A polysilicon film under a thin chemical oxide is exposed, from time t = 0, to a vapour that etches silicon spontaneously. The oxide blocks the etch until pinholes open in it and widen. At late times the mean etched depth follows the line d = v(t − τ), with the incubation delay

τ = Γ(4/3) [3/(π g u²)]^(1/3).

Here v is the etch rate of bare silicon, g the rate at which pinholes appear per area of oxide, u the speed of a pinhole's rim, and Γ the gamma function. In which direction, and by how much, do τ and d move when one rate, the pressure, the temperature, the oxide thickness or the pattern of pinholes is changed?

Beside "pinholes open and widen": the premises

The surface is an unbounded plane, fully covered at t = 0. Pinholes are born at independent random places and times (a Poisson process) with constant g. Each starts as a point and grows as a disc at the constant speed u, and discs that meet overlap freely. The oxide is lost by no other route. Each column of silicon recedes vertically at the constant rate v from the moment its cover goes, independently of its neighbours, so the model contains no sideways etching of silicon and no depletion of the vapour. The film is thicker than vt. "Mean" denotes an average over the original plane. These premises are the range of validity of the formula; changes 7 and 8 each relax one of them.

Beside "random": where the cube comes from

Fix a point P on the surface. A pinhole born at time t′ has reached P by time t if its centre lies within u(t − t′) of P. In the space of two surface coordinates and time, such births fill a cone of height t and base radius ut. Their mean number is

M(t) = ∫₀ᵗ g π u² (t − t′)² dt′ = π g u² t³/3.

Two powers of t come from the area of a disc and the third from the accumulation of births. Cut the cone into k cells of equal volume. For large k each cell holds a birth with probability M/k, independently of the rest, so all are empty with probability (1 − M/k)^k, which tends to exp(−M). P is still covered if the cone is empty. The covered fraction is therefore

θ(t) = exp(−π g u² t³/3) = exp[−(t/t₀)³], with t₀ = [3/(π g u²)]^(1/3). (1)

Beside "per area of oxide": births where no oxide is left

M counts births over the whole plane, including places that are already bare. Such a fictitious pinhole, born at t′ inside a disc that dates from t″, has its centre within u(t′ − t″) of the older centre. At time t all its points lie within u(t′ − t″) + u(t − t′) = u(t − t″) of that centre, and hence inside the older disc. It uncovers nothing new, and (1) needs no correction. Real pinholes appear at the rate gθ per area of the plane.

Beside "mean etched depth": from coverage to delay

The bare fraction 1 − θ recedes at the rate v, so the mean depth grows at the rate v(1 − θ). Integration with the substitution z = (t′/t₀)³ gives

d(t) = v[t − ∫₀ᵗ θ(t′) dt′] = v[t − (t₀/3) γ(1/3, (t/t₀)³)], (2)

where γ(q, y) is the integral of z^(q−1) exp(−z) from z = 0 to y. As t → ∞, γ tends to Γ(1/3), and Γ(1/3)/3 = Γ(4/3). The depth approaches v(t − τ) with

τ = ∫₀^∞ θ dt = Γ(4/3) t₀ = 0.8930 t₀. (3)

The delay is the area under the coverage curve, so a change that lowers θ at all times shortens it. Two further quantities follow from (3). The final number of real pinholes per area is n = gτ. The depth lost to the oxide, compared with a surface that was bare from the start, is D = vτ.

Beside "at late times": how late

By (2) and (3), d exceeds the line v(t − τ) by v times the integral of θ from t to infinity. Inserting the factor (t′/t)² ≥ 1 under that integral makes it elementary and gives

0 < d − v(t − τ) < v t₀³ θ(t)/(3t²). (4)

At early times the inequality M − M²/2 < 1 − θ < M, integrated over time, gives

d ≈ v t⁴/(4t₀³) = π g u² v t⁴/12, (5)

which is too high by less than the fraction (2/7)(t/t₀)³ of itself. The mean depth thus rises from t = 0 onward, and τ is the intercept of its asymptote on the time axis.

Beside "each column": the spread that the delay leaves

A column uncovered at time t_c reaches the depth v(t − t_c). Since θ(t) is the probability that t_c exceeds t, the mean of t_c is τ and its mean square is ∫₀^∞ 2tθ dt = Γ(5/3) t₀². The standard deviation of the depth therefore tends to

σ = v t₀ [Γ(5/3) − Γ(4/3)²]^(1/2) = 0.363 D. (6)

Any change of g, u or v multiplies this roughness and the lost depth by the same factor.

Beside the exponents: a rule for all three rates

The coverage depends on g and u and not on v. The dimension of g is 1/(length² × time) and that of u is length/time. For a product g^α u^β to be a time, the lengths require −2α + β = 0 and the times require −α − β = 1. Hence α = −1/3 and β = −2/3, in agreement with (3). With primes on τ, D and the rates marking values after a change,

τ′/τ = (g/g′)^(1/3) (u/u′)^(2/3), D′/D = (v′/v)(τ′/τ). (7)

The reference case

All numbers below belong to a model oxide on model polysilicon, with the assumed values g = 10⁹ cm⁻² s⁻¹, u = 2 nm/s and v = 0.5 nm/s. They give t₀ = 28.8 s, τ = 25.7 s, n = 2.57 × 10¹⁰ cm⁻², D = 12.9 nm and σ = 4.67 nm. At t = τ the covered fraction is 0.491 and the mean depth is already 1.89 nm. At t = 2t₀ the bound (4) puts d within 4.0 × 10⁻⁴ nm of its asymptote. The standard etch lasts 120 s and removes, by (2), a mean depth of 47.1 nm. Each change starts from this case.

Change 1. Pinholes appear twice as often

Reasoning. More pinholes clear the surface sooner, so τ falls. It falls by less than half, because the extra pinholes still need time to grow: M rises as t³, and a doubling of M is offset by dividing the time by 2^(1/3). A long etch gains a fixed depth, v times the drop in τ. A short etch responds more strongly, since the depth (5) is proportional to g.

Calculation. The delay becomes 20.4 s, a fall of 20.6 %. The standard etch reaches 49.8 nm, a gain of 5.63 %. For an etch of 15 s, (2) gives 0.255 nm before the change and 0.490 nm after it, a gain of 92.4 %. By (7), halving the delay through g alone takes an eightfold increase.

Change 2. The rims move twice as fast

Reasoning. The delay falls again, and further than in change 1. The area of each disc is quadrupled at every age, so doubling u acts on θ as quadrupling g does. The oxide disappears sooner at an unchanged birth rate, so fewer real pinholes form.

Calculation. The factor in (7) is 2^(−2/3). The delay becomes 16.2 s, a fall of 37.0 %, and the standard etch reaches 51.9 nm. The count n = gτ falls to 1.62 × 10¹⁰ cm⁻², whereas in change 1 it rises to 4.08 × 10¹⁰ cm⁻². The depth curve contains g and u in the single combination gu² and cannot separate them, but the pair τ and n can: solving (3) together with n = gτ gives g = n/τ and u = [3Γ(4/3)³/(π n τ²)]^(1/2).

Change 3. Bare silicon etches twice as fast

Reasoning. The clearing times of the columns are fixed by the oxide, and v does not enter (1). The delay stays where it was. Each column goes twice as deep in the time left to it, so the depth curve is stretched vertically about an unchanged intercept.

Calculation. With τ still 25.7 s, the standard etch reaches 94.3 nm. The lost depth doubles to 25.7 nm and the roughness to 9.35 nm. Shortening the etch to recover the original depth does not recover the original roughness as long as the late-time form (6) applies, because (6) does not contain t.

Change 4. The pressure of the etchant is doubled

Reasoning. Assume that g, u and v are each proportional to the partial pressure p of the etchant. Every event then runs twice as fast, and the surface at time t is statistically the one that the reference case reaches at 2t. The delay is halved, while the lengths D and σ stay the same. The depth at a fixed time more than doubles, because the mean rate v(1 − θ) is higher in the second half of an interval than in the first.

Calculation. In (7) the exponents add: 2^(−1/3) × 2^(−2/3) = 1/2. The delay becomes 12.9 s and the standard etch reaches 107 nm, which is 2.27 times the reference depth. At late times the excess over a plain doubling is v(2t − τ) − 2v(t − τ) = D.

The etch time t is varied in the plot, which shows the mean depth (2) for changes 1 to 4 and for the reference case, g = 10⁹ cm⁻² s⁻¹, u = 2 nm/s and v = 0.5 nm/s, whose asymptote crosses zero at τ = 25.7 s. Doubling g or u moves the rise to earlier times, u the more so, and leaves the final slope unchanged. Doubling v doubles the slope at the same delay, while doubling the pressure both doubles the slope and halves the delay.

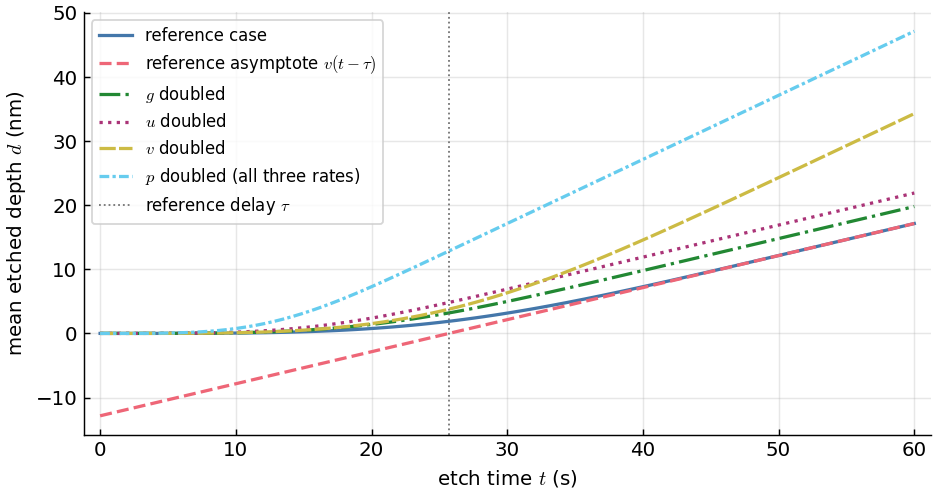

The constancy of D rests on the assumed pressure laws. If u is instead independent of p, with g and v still proportional to it, the delay responds as in change 1. D then grows by the factor 2^(2/3), to 20.4 nm.

Change 5. The temperature is raised

Reasoning. Let each rate follow an Arrhenius law exp(−E/k_BT), where k_B is the Boltzmann constant and T the temperature. The assumed activation energies are E_g = 0.6 eV for pinhole birth, E_u = 0.3 eV for rim motion and E_v = 0.2 eV for the silicon etch. The reference case is at 300 K, and the new temperature is 310 K. Heating raises g and u, so τ falls. The logarithm of τ takes one third of the change in ln g and two thirds of that in ln u, both with a minus sign, so the governing energy is the weighted mean

E_τ = (E_g + 2E_u)/3 = 0.400 eV.

The initial slope predicts ln(τ′/τ) ≈ −E_τ ΔT/(k_B T²) = −0.516 for the temperature step ΔT. The lost depth is the product of a rising v and a falling τ, so its sign of response depends on E_τ − E_v.

Calculation. Inserting the Arrhenius laws in (7), with T′ the new temperature, gives

ln(τ′/τ) = −(E_τ/k_B)(1/T − 1/T′),
ln(D′/D) = −[(E_τ − E_v)/k_B](1/T − 1/T′).

The first is −0.499, so the delay becomes 15.6 s. The etch rate rises to 0.642 nm/s and the standard etch reaches 67.0 nm. Here E_τ exceeds E_v, and heating lowers D to 10.0 nm and σ to 3.64 nm. For E_v greater than E_τ, heating would shorten the delay and yet leave a rougher surface.

Change 6. The oxide is thicker

Reasoning. Let the thickness L go from 1.0 nm in the reference case to 1.2 nm. Assume that each added layer lowers the chance of a breakthrough by the same factor, so that g ∝ exp(−L/ℓ), with the assumed length ℓ = 0.1 nm. Assume also that a rim removes a fixed volume of oxide per unit of its length and per unit time, so that u ∝ 1/L. Both rates fall, and τ rises. The cube root stretches the scale of the exponential from ℓ to 3ℓ, and

∂(ln τ)/∂L = 1/(3ℓ) + 2/(3L).

The birth term is the larger of the two for L > 2ℓ, as here. The initial slope predicts ln(τ′/τ) ≈ 0.800.

Calculation. For the new thickness L′, (7) gives

τ′/τ = exp[(L′ − L)/(3ℓ)] (L′/L)^(2/3).

The birth factor is 1.95 and the rim factor is 1.13, so ln(τ′/τ) = 0.788. An oxide thicker by 20 % thus lengthens the model's delay by 120 %, to 56.6 s. The standard etch reaches 31.7 nm. The late-time slope is still v, so the two asymptotes are parallel, and an extra 30.8 s of etching makes up the late-time deficit. The roughness rises to 10.3 nm, and the extra time does not remove it.

Change 7. Some pinholes are there from the start

Reasoning. Let N₀ point-like pinholes per area be present at t = 0, placed at random and independently of the later births. They lower θ at every t > 0, so τ falls. The steady process would need the time N₀/g to supply that many. For N₀ small compared with n they should act as a head start of that length, shortening the delay by N₀/g, or by the fraction N₀/n.

Calculation. P stays covered if no initial pinhole lies within ut of it and its cone is empty. The two probabilities multiply, so M gains the term πN₀u²t². Put x = t/t₀ and a = πN₀u²t₀² = 3N₀/(g t₀). The delay becomes

τ_N = t₀ ∫₀^∞ exp(−a x² − x³) dx. (8)

The factor exp(−a x²) lies between 1 − a x² and 1 − a x² + a²x⁴/2. The integrals of x² exp(−x³) and x⁴ exp(−x³) from 0 to ∞ are 1/3 and Γ(5/3)/3. Since t₀a/3 = N₀/g,

N₀/g − Γ(5/3) a² t₀/6 < τ − τ_N < N₀/g.

The head start is therefore the first-order result and also an upper bound on the saving. For an assumed N₀ = 2 × 10⁹ cm⁻² it predicts 2 s, and numerical integration of (8) gives a saving of 1.83 s. For an assumed N₀ = 2 × 10¹⁰ cm⁻² it predicts 20 s, while (8) gives a saving of 10.3 s and a delay of 15.4 s. Dropping x³ from (8) gives a second bound, τ_N < 1/(2u√N₀), which is 17.7 s at this density.

Initial pinholes also alter the answers to changes 1 and 2. Let ⟨…⟩ denote an average over x with the integrand of (8) as weight. In the exponent, the term x³ is proportional to gu² and the term a x² to u² at fixed t. Differentiation under the integral gives

∂(ln τ_N)/∂(ln g) = −⟨x³⟩,
∂(ln τ_N)/∂(ln u) = −2a⟨x²⟩ − 2⟨x³⟩.

Integration of (8) by parts gives 2a⟨x²⟩ + 3⟨x³⟩ = 1. For a > 0, ⟨x³⟩ is therefore below 1/3, and the second derivative listed equals −1 + ⟨x³⟩. The delay responds less to g and more to u than before: at the higher density the exponents are −0.104 and −0.896, in place of −1/3 and −2/3. Their sum is still −1, so the law τ ∝ 1/p for g and u proportional to p survives at fixed N₀.

Change 8. The birth rate differs from grain to grain

Reasoning. Return to N₀ = 0, and let the polysilicon have two kinds of grain, each taking half the area. The oxide above them has the birth rates g(1 + δ) and g(1 − δ), with 0 < δ < 1, and rims cross grain boundaries at the unchanged speed u. The mean birth rate is the same as before, so the effects of first order in δ cancel. In second order the delay should rise, because births moved to the more active grains fall more often on area that other discs would clear anyway.

Calculation. For a point P, let f be the fraction of its cone that lies over the more active grains. The mean number of births in the cone is f M₊ + (1 − f) M₋, where M₊ = (1 + δ)M and M₋ = (1 − δ)M. The average of f over the plane is 1/2. The exponential is convex, so Jensen's inequality bounds the mean coverage from below, and the chord between f = 0 and f = 1 bounds it from above:

exp(−M) ≤ θ ≤ [exp(−M₊) + exp(−M₋)]/2.

Integrating over time with (3) gives

1 ≤ τ′/τ ≤ [(1 + δ)^(−1/3) + (1 − δ)^(−1/3)]/2.

The lower bound is the limit of grains much finer than the length ut₀ = 57.6 nm, where each cone samples both kinds equally and f tends to 1/2. The upper bound is the limit of grains much wider than ut₀, where f tends to 0 or 1. Its expansion begins 1 + (2/9)δ². For an assumed δ = 0.5 this expansion predicts a rise of 5.56 %, and the full upper bound gives 6.68 %. Whatever the size of the grains, the model's delay then lies between 25.7 s and 27.4 s.